# The gradient of a nonorthogonal CI or valence-bond energy

## Premises

**Student:** In a fixed orthonormal basis, the derivative of an eigenvalue is the expectation value of the derivative of the matrix. But valence-bond structures overlap, and they move with the nuclei. Why should anything that simple survive?

**Lecturer:** Let us fix the premises and see how much survives. We use atomic units, with energies in hartree and lengths in bohr, and we clamp the nuclei. The electronic Hamiltonian $\hat H(x)$ includes the nuclear repulsion. The variable $x$ is one nuclear coordinate, so the force along it is $-dE/dx$. The wavefunction is a finite configuration-interaction (CI) expansion, with

$$\Psi=\sum_I c_I\Phi_I,\qquad H_{IJ}=\langle\Phi_I|\hat H|\Phi_J\rangle,\qquad S_{IJ}=\langle\Phi_I|\Phi_J\rangle. \tag{1}$$

Each structure $\Phi_I$ is a fixed linear combination of Slater determinants. Neither the orbitals nor the structures need be orthogonal. I assume three things.

1. The structures are real and linearly independent, so $H$ and $S$ are real and symmetric and $S$ is positive definite.
2. The matrix elements are smooth functions of $x$, and derivatives may be taken under their integrals.
3. The root $E$ that we follow is nondegenerate at the geometry of interest.

The coefficients make the quotient $E=c^THc/c^TSc$ stationary. Its gradient with respect to $c$ is $2(Hc-ESc)/c^TSc$, and we are free to choose the scale of $c$, so

$$Hc=ESc,\qquad c^TSc=1. \tag{2}$$

A prime will mean a total derivative with respect to $x$. For the two matrices I write $H^x=dH/dx$ and $S^x=dS/dx$. These are total derivatives too: they include everything in the operator and in the structures that changes with $x$.

**Student:** You have assumed that the matrices are differentiable. You have not assumed it of $E$ and $c$, and those are what you are about to differentiate.

**Lecturer:** It follows from the third premise. Regard (2) as equations for the unknowns $c$ and $E$. By the implicit function theorem, the solution is smooth in $x$ if the linearised equations

$$(H-ES)\,\delta c-\delta E\,Sc=0,\qquad c^TS\,\delta c=0$$

have no solution other than zero. Since the matrices are symmetric, the transpose of (2) reads

$$c^T(H-ES)=0. \tag{3}$$

Multiply the first linearised equation by $c^T$. Equation (3) removes its first term, leaving $\delta E=0$. Then $\delta c$ satisfies the eigenvalue equation with the same $E$, and nondegeneracy makes it a multiple of $c$. The second linearised equation forces that multiple to vanish. So $E$ and $c$ are differentiable.

## Differentiating the secular equation

**Lecturer:** Now differentiate $(H-ES)c=0$ by the product rule:

$$(H^x-ES^x)\,c-E'\,Sc+(H-ES)\,c'=0.$$

Multiply from the left by $c^T$. The last term vanishes by (3), and the second becomes $-E'$ by the normalisation. What remains is the result:

$$\boxed{\frac{dE}{dx}=c^T\,(H^x-ES^x)\,c} \tag{4}$$

It needs the energy and the coefficients at one geometry, together with the derivatives of the matrix elements. No equation for $c'$ has to be solved.

**Student:** That was too quick. With your normalisation $E=c^THc$. If I differentiate that, I get $c^TH^xc+2c'^THc$. There is no $S^x$ in it, and I see no reason for the term with $c'$ to vanish.

**Lecturer:** It need not vanish. By (2) it equals $2E\,c'^TSc$. Now differentiate the normalisation, which holds at every $x$:

$$2c'^TSc+c^TS^xc=0.$$

Combining the two statements gives

$$2c'^THc=-E\,c^TS^xc. \tag{5}$$

So your term is my overlap term. To see why, split $c'$ into a multiple of $c$ and a remainder $u$ with $u^TSc=0$. The remainder contributes $2u^THc=2E\,u^TSc=0$, which expresses the stationarity of the energy. The part along $c$ rescales the vector to keep $\Psi$ normalised while the overlaps change, and $S^x$ fixes it completely.

## What the overlap term does

**Student:** I still distrust a force that contains $E$ itself. The zero of energy is arbitrary. If I move it, your overlap term changes by as much as I like.

**Lecturer:** So does the other term. Add a constant $\lambda$ to $\hat H$. By (1), the matrix $H$ becomes $H+\lambda S$, so $c$ is unchanged and $E$ becomes $E+\lambda$. The matrix in (4) becomes

$$(H^x+\lambda S^x)-(E+\lambda)S^x=H^x-ES^x. \tag{6}$$

The gradient is unaffected. If you dropped the overlap term, your force would depend on the zero of energy through $\lambda\,c^TS^xc$. It also follows that the size of the overlap term has no meaning until that zero has been stated.

**Student:** Then I shall orthogonalise the structures at every geometry. My overlap matrix is the unit matrix, and the term is gone.

**Lecturer:** Try any smooth, invertible transformation $T(x)$ of the structures. It gives

$$\tilde H=T^THT,\qquad \tilde S=T^TST,\qquad \tilde c=T^{-1}c,$$

with the same $E$. Write $N=H-ES$. The product rule yields

$$\tilde H^x-E\tilde S^x=T^T(H^x-ES^x)T+T'^TNT+T^TNT'.$$

Put this between $\tilde c^T$ and $\tilde c$, and use $T\tilde c=c$. The second term then contains $Nc$ and the third contains $c^TN$, so both vanish. Hence

$$\tilde c^T(\tilde H^x-E\tilde S^x)\,\tilde c=c^T(H^x-ES^x)\,c. \tag{7}$$

Your choice is $T=S^{-1/2}$, which is smooth because $S$ is positive definite. It makes $\tilde S^x=0$, so the left side is $\tilde c^T\tilde H^x\tilde c$. But the right side has not changed. The overlap term now sits inside $\tilde H^x$, in the derivatives of $T$. A diagonal $T$ shows also that the structures may be normalised or left unnormalised, provided that $H$ and $S$ are treated alike.

**Student:** And what has become of the Hellmann–Feynman theorem? I would have expected the expectation value of $\hat H'$.

**Lecturer:** It is one part of (4). Differentiate the integrals in (1):

$$H^x_{IJ}=\langle\Phi_I|\hat H'|\Phi_J\rangle+\langle\Phi_I'|\hat H|\Phi_J\rangle+\langle\Phi_I|\hat H|\Phi_J'\rangle,$$

$$S^x_{IJ}=\langle\Phi_I'|\Phi_J\rangle+\langle\Phi_I|\Phi_J'\rangle.$$

Define $\Theta=\sum_Ic_I\Phi_I'$, the change of the wavefunction at fixed coefficients. The functions are real and $\hat H$ is Hermitian, so the bra and ket derivatives contribute equally to (4):

$$E'=\langle\Psi|\hat H'|\Psi\rangle+2\langle\Theta|\hat H-E|\Psi\rangle. \tag{8}$$

Equation (2) says that $\langle\Phi_I|\hat H-E|\Psi\rangle=0$ for each $I$. Thus any part of $\Theta$ within the span of the structures contributes nothing. The extra term vanishes if all of $\Theta$ lies in that span, or if $\Psi$ is an eigenfunction of the operator $\hat H$ itself. Our premises guarantee neither, so we keep the term. Equation (4) already includes it.

## Inside the total derivatives

**Student:** Then the work is hidden in $H^x$ and $S^x$. How do I differentiate a matrix element between determinants whose orbitals are not orthogonal?

**Lecturer:** Take two determinants of $n$ spin orbitals, $\phi_p$ and $\psi_q$, each with the prefactor $1/\sqrt{n!}$. Expand both into permutations. Each relative permutation occurs $n!$ times, which cancels the prefactors, and the overlap is $\det M$ with $M_{pq}=\langle\phi_p|\psi_q\rangle$. A determinant is linear in each entry, with the cofactor as coefficient, so

$$(\det M)'=\sum_{pq}\operatorname{cof}(M)_{pq}\,M'_{pq}.$$

No inverse appears, so this holds even where $\det M=0$. In the same expansion, a Hamiltonian element is a sum of products of orbital overlaps with a one-electron integral, a two-electron integral or the nuclear repulsion. The product rule differentiates each of them.

Now expand the orbitals in basis functions with overlap matrix $\sigma$. If the columns of $C_L$ and $C_R$ hold the coefficients of the two orbital sets, then $M=C_L^T\sigma C_R$ and

$$M'=C_L^T\sigma'C_R+C_L'^T\sigma C_R+C_L^T\sigma C_R'.$$

The first term comes from the change of the basis functions. The other two come from the change of the orbital coefficients.

**Student:** So you got rid of $c'$ and left the orbital derivatives in. Surely they drop out by the same argument?

**Lecturer:** That depends on how the orbitals were chosen. Collect their adjustable parameters, such as coefficients and exponents, in a vector $\kappa$. I take these parameters to be independent and unconstrained. Any normalisation or orthogonality condition is built into the parametrisation, and its dependence on $x$ is counted in the partial derivative $\partial_x$ at fixed $\kappa$. Let $H(x,\kappa)$, $S(x,\kappa)$ and $\kappa(x)$ be smooth. With $\partial_k=\partial/\partial\kappa_k$, the chain rule gives

$$H^x=\partial_xH+\sum_k\kappa_k'\,\partial_kH,\qquad S^x=\partial_xS+\sum_k\kappa_k'\,\partial_kS.$$

Nothing in the derivation of (4) required the variable to be a nuclear coordinate. We may therefore apply it to each $\kappa_k$, which gives the orbital gradient of our root:

$$g_k\equiv\frac{\partial E}{\partial\kappa_k}=c^T(\partial_kH-E\,\partial_kS)\,c. \tag{9}$$

Substituting the chain rule into (4) separates the gradient into a fixed-orbital part and an orbital response:

$$\frac{dE}{dx}=c^T(\partial_xH-E\,\partial_xS)\,c+g^T\kappa'. \tag{10}$$

The response vanishes for every possible $\kappa'$ if and only if $g=0$. Sufficiency is immediate, and for necessity take $\kappa'=g$. The condition $g=0$ says that the orbitals are stationary for this same energy $E$. If $g\ne0$, the response vanishes just when $\kappa'$ is orthogonal to $g$. Parameters frozen at constant values, with $\kappa'=0$, are one such case.

**Student:** My orbitals are optimised, though. I optimise them for the average of two roots.

**Lecturer:** Then your condition is that $(E_1+E_2)/2$ be stationary, which means $g^{(1)}+g^{(2)}=0$ for the two orbital gradients. The two responses are equal and opposite. They cancel in the gradient of the average, but your condition does not make either of them zero. Likewise, orbitals optimised for one structure make that structure's energy stationary, which does not imply $g=0$ for the mixture.

**Student:** So I must solve for $\kappa'$ after all, once for every nuclear coordinate.

**Lecturer:** One linear system serves for all of them. Write the conditions that determine your orbitals as $f_k(x,\kappa)=0$, one for each parameter. Assume that they are smooth and that the Jacobian $J_{kl}=\partial f_k/\partial\kappa_l$ is invertible. The conditions hold at every geometry, so differentiation gives

$$J\kappa'=-\partial_xf,\qquad g^T\kappa'=-g^TJ^{-1}\partial_xf.$$

Define a vector $z$ by $J^Tz=g$, so that $z^T=g^TJ^{-1}$. Then

$$\frac{dE}{dx}=c^T(\partial_xH-E\,\partial_xS)\,c-z^T\partial_xf. \tag{11}$$

Neither $J$ nor $g$ depends on which coordinate you displace, so the same $z$ gives every component of the gradient. If the orbitals are optimised for $E$ itself, then $g=0$ and $z=0$.

## One structure: Heitler–London

**Student:** I would like a case that I can check without any matrix algebra.

**Lecturer:** Take two electrons in real, normalised orbitals $a$ and $b$. I write their overlap as $s=\langle a|b\rangle$, in lower case to distinguish it from the matrix $S$. The Heitler–London structure is a normalised singlet spin function times

$$\Phi=\frac{a(1)\,b(2)+b(1)\,a(2)}{\sqrt2}.$$

Let $|ab\rangle$ stand for $a(1)b(2)$. With the full Hamiltonian, nuclear repulsion included, define

$$Q=\langle ab|\hat H|ab\rangle,\qquad A=\langle ab|\hat H|ba\rangle.$$

The Hamiltonian is symmetric under exchange of the electrons. The four terms of $\langle\Phi|\hat H|\Phi\rangle$ therefore form two equal pairs, and the factor $1/2$ leaves $H_{11}=Q+A$. In the same way $S_{11}=1+s^2$. Equation (2) gives

$$E=\frac{Q+A}{1+s^2},\qquad c^2=\frac1{1+s^2}.$$

Since $H^x_{11}=Q'+A'$ and $S^x_{11}=2ss'$, equation (4) becomes

$$E'=\frac{Q'+A'-2Ess'}{1+s^2}. \tag{12}$$

**Student:** The quotient rule gives me $(Q'+A')/(1+s^2)$ minus $2ss'(Q+A)/(1+s^2)^2$. One factor $(Q+A)/(1+s^2)$ is $E$, so that agrees. But under your shift of the energy zero $Q$ becomes $Q+\lambda$, whose derivative is unchanged. What cancels the change in $E$?

**Lecturer:** The exchange integral, which becomes $A+\lambda s^2$. Its derivative gains $2\lambda ss'$, and the last term of the numerator loses the same amount.

The orbital response is visible here too. Let $a$ and $b$ be functions $(\zeta^3/\pi)^{1/2}e^{-\zeta r}$ on two nuclei a distance $x=R$ apart, and put $w=\zeta R$. Use the coordinates $\xi=(r_a+r_b)/R$ and $\eta=(r_a-r_b)/R$, where $r_a$ and $r_b$ are the distances from the nuclei. The volume element is $(R/2)^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$, and integration over the azimuth $\varphi$ leaves

$$s=\frac{w^3}{4}\int_1^\infty\! d\xi\int_{-1}^{1}\! d\eta\,(\xi^2-\eta^2)\,e^{-w\xi}=\Big(1+w+\frac{w^2}{3}\Big)e^{-w}.$$

If the exponent depends on the distance, the total derivative is

$$s'=-\frac w3\,(1+w)\,e^{-w}\,(\zeta+R\zeta'). \tag{13}$$

**Student:** That contains $\zeta'$ whether or not I have optimised $\zeta$. You promised that it would drop out.

**Lecturer:** It drops out of the sum. The integrals $Q$ and $A$ depend on $\zeta$ as well, and the coefficient of $\zeta'$ in (12) is

$$g=\frac{\partial_\zeta Q+\partial_\zeta A-2Es\,\partial_\zeta s}{1+s^2}.$$

Optimising $\zeta$ for this energy sets that combination to zero. You may then omit $\zeta'$ from $Q'$, $A'$ and $s'$ together. Omitting it from $s'$ alone would add $2Es\,\zeta'\,\partial_\zeta s/(1+s^2)$ to (12). By (13), $\partial_\zeta s$ is nonzero for $w>0$, so this error vanishes only if $E=0$ or $\zeta'=0$.

## A covalent–ionic model of LiF

**Student:** Now show me a case in which the coefficients change quickly, and put numbers on each term.

**Lecturer:** Take a model of the LiF molecule with bond length $x=R$, a covalent structure $\Phi_1$ and an ionic structure $\Phi_2$ representing $\mathrm{Li^+F^-}$. Its functional forms and parameters are assumed, so the results belong to the model. The two structures share one orbital parameter $\kappa=\mu$, a dipole induced on fluorine by distorting its orbitals. The distortion costs $\mu^2/2\alpha$ in either structure. In the ionic structure the dipole also has the energy $-\mu/R^2$ in the field of the cation. With the separated neutral atoms as the zero of energy, define

$$S=\begin{pmatrix}1&s\\ s&1\end{pmatrix},\qquad H=\begin{pmatrix}0&h\\ h&d\end{pmatrix}+\frac{\mu^2}{2\alpha}\,S, \tag{14}$$

$$d=\Delta-\frac1R-\frac{\mu}{R^2},\qquad s=s_0e^{-\beta(R-R_0)},\qquad h=h_0e^{-\beta(R-R_0)}.$$

Here $s$ is the overlap of the two structures. We work near $R_0$ = 13 bohr, where $|s|<1$ and $S$ is positive definite. The assumed parameters are:

- the energy of the separated ions, $\Delta$ = 0.077 hartree;
- the polarisability, $\alpha$ = 10 bohr³;
- the overlap, $s_0$ = 0.01;
- the coupling, $h_0$ = −0.001 hartree;
- the decay constant, $\beta$ = 0.5 per bohr.

Without distortion, the diagonal elements of $H$ cross at $R=1/\Delta$ = 12.99 bohr.

**Student:** So you are working at a crossing. Doesn't that violate your third premise?

**Lecturer:** The diagonal elements cross, but the roots do not. Put $\varepsilon=E-\mu^2/2\alpha$. The condition $\det(H-ES)=0$ reads $\varepsilon(\varepsilon-d)-(h-\varepsilon s)^2=0$, or

$$(1-s^2)\,\varepsilon^2-(d-2hs)\,\varepsilon-h^2=0.$$

Its lower root is

$$\varepsilon=\frac{d-2hs-\sqrt D}{2(1-s^2)},\qquad D=(d-2hs)^2+4(1-s^2)h^2. \tag{15}$$

Since $h\ne0$ and $|s|<1$, the discriminant $D$ is positive, and the roots are separated by $\sqrt D/(1-s^2)$. The first row of (2) and the normalisation give

$$t\equiv\frac{c_2}{c_1}=\frac{\varepsilon}{h-\varepsilon s},\qquad c_1^2=\frac1{1+2st+t^2}, \tag{16}$$

so that $c_1c_2=tc_1^2$ and $c_2^2=t^2c_1^2$.

For the gradient we need $s'=-\beta s$, $h'=-\beta h$ and $\partial_Rd=1/R^2+2\mu/R^3$. The two fixed-orbital terms of (10) are then

$$G_H\equiv c^T(\partial_RH)\,c=c_2^2\Big(\frac1{R^2}+\frac{2\mu}{R^3}\Big)-2\beta c_1c_2\Big(h+\frac{\mu^2s}{2\alpha}\Big), \tag{17}$$

$$G_S\equiv-E\,c^T(\partial_RS)\,c=2\beta sE\,c_1c_2. \tag{18}$$

The matrix $S$ does not depend on $\mu$, so (9), with $c^TSc=1$, gives

$$g=\frac\mu\alpha-\frac{c_2^2}{R^2}. \tag{19}$$

**Student:** You have not yet said what fixes $\mu$.

**Lecturer:** We compare two choices. In choice (i), the orbitals are optimised for the ionic structure alone. The condition is $f=\partial H_{22}/\partial\mu=\mu/\alpha-1/R^2=0$, so $\mu=\alpha/R^2$ and $g=(1-c_2^2)/R^2$. Here $J=1/\alpha$, $z=\alpha g$ and $\partial_Rf=2/R^3$. The response in (11) is therefore

$$G_\mu=-z\,\partial_Rf=-\frac{2\alpha\,(1-c_2^2)}{R^5}. \tag{20}$$

In choice (ii), the orbitals are optimised for the lower root itself. Setting (19) to zero gives $\mu=\alpha c_2^2/R^2$, which we solve numerically together with (15) and (16). At this solution $\partial^2E/\partial\mu^2$ = 0.0913 in atomic units. That is positive, so we have a minimum with an invertible Jacobian, and $G_\mu=0$.

As an independent check we form the central difference $[E(R_0+\delta)-E(R_0-\delta)]/2\delta$ with $\delta$ = 0.0001 bohr. At each displaced geometry we determine $\mu$ afresh and solve (2) again. The table gives the values at $R_0$ in atomic units, with the last five rows in hartree per bohr.

| Quantity | (i) Optimised for the ionic structure | (ii) Optimised for $E$ |
|---|---|---|
| $\mu$ | 0.05917 | 0.03085 |
| $E$ | -0.00095958 | -0.00099619 |
| Separation of the roots | 0.002016 | 0.002002 |
| $c_2^2$ | 0.5629 | 0.5214 |
| $c_1c_2$ | 0.4904 | 0.4944 |
| $G_H$ | 0.00385042 | 0.00359424 |
| $G_S$ | -0.00000471 | -0.00000492 |
| $G_\mu$ | -0.00002355 | 0 |
| Sum, $dE/dR$ | 0.00382217 | 0.00358932 |
| Central difference | 0.00382217 | 0.00358932 |

In both columns the sum and the central difference agree to a relative error below $10^{-6}$.

Compare what $G_H$ misses, the difference $dE/dR-G_H$ found by differentiating the energy directly, with the two terms $G_S$ and $G_\mu$ that add up to it at every bond length. The plot shows all three for choice (i), with the model's parameters fixed and the neutral atoms as the zero of energy. On the ionic side of the crossing at 12.99 bohr the overlap term soon takes over, while on the covalent side the difference is almost entirely orbital response, because the orbitals are optimised for a structure that has little weight there.

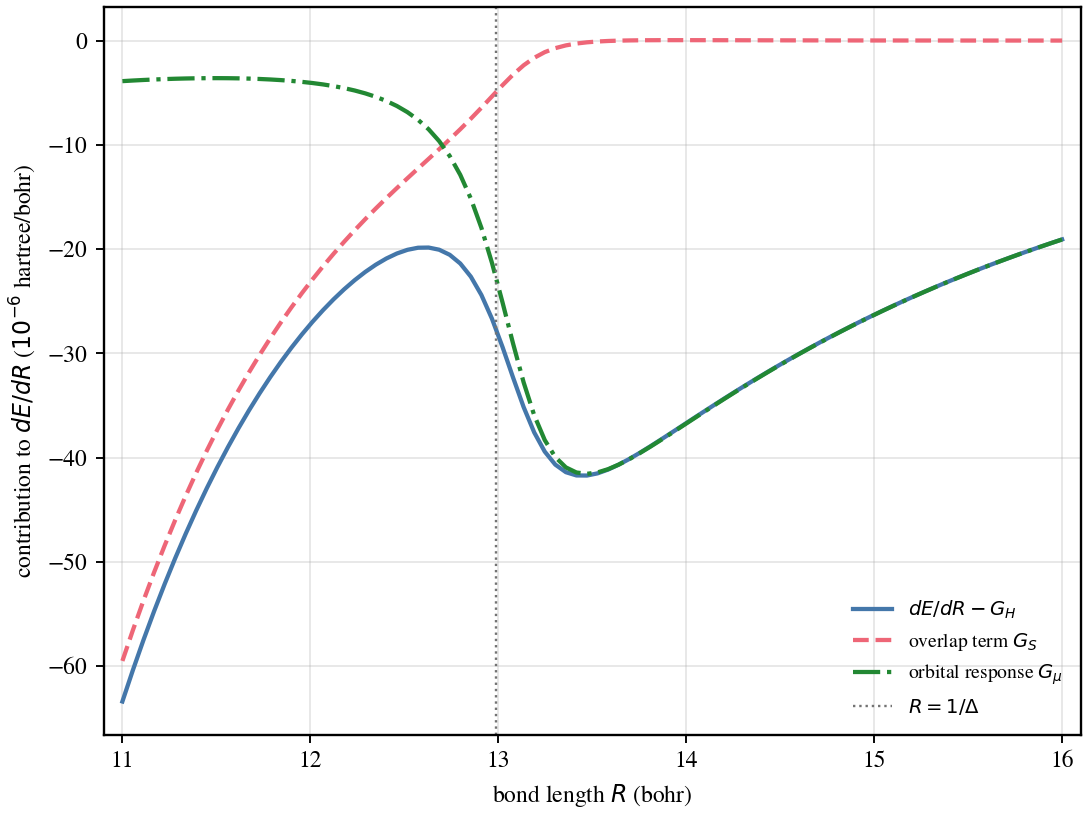

**Student:** If I differentiate (16) for choice (i), I find that $c_2^2$ changes at a rate of −1.44 per bohr. Where has all that change gone?

**Lecturer:** Evaluate $2c'^THc$ with your derivatives. You get -0.00000471 hartree per bohr, which is the entry $G_S$, as (5) requires. The rest of $c'$ shifts amplitude between the structures in a direction in which the energy is stationary.

**Student:** But $G_S$ is less than one percent of the gradient. I could have left it out.

**Lecturer:** It is that small with our zero of energy. Add an assumed constant $\lambda$ = −100 hartree to the Hamiltonian. By (6), $G_H$ in column (i) gains $-2\lambda\beta s\,c_1c_2$ = 0.490 hartree per bohr, which is 128 times the whole gradient. The term $G_S$ loses the same amount, and without it you would report that gain as a force.

**Student:** And is the response absent in column (ii) because the orbitals hardly change there?

**Lecturer:** They change faster there. The slope $d\mu/dR$ is −0.100 in atomic units for choice (ii), against −0.00910 for choice (i). In (ii) the slope multiplies $g=0$. In (i) it multiplies $g$ = 0.00259, and omitting the product would overestimate the gradient by 0.62 percent. Each column is the slope of its own energy curve, and both slopes are positive, so the force pulls the nuclei together. With the orbitals optimised for the lower root, the model's attractive force at 13 bohr is 0.003589 hartree per bohr, or 0.185 eV/Å.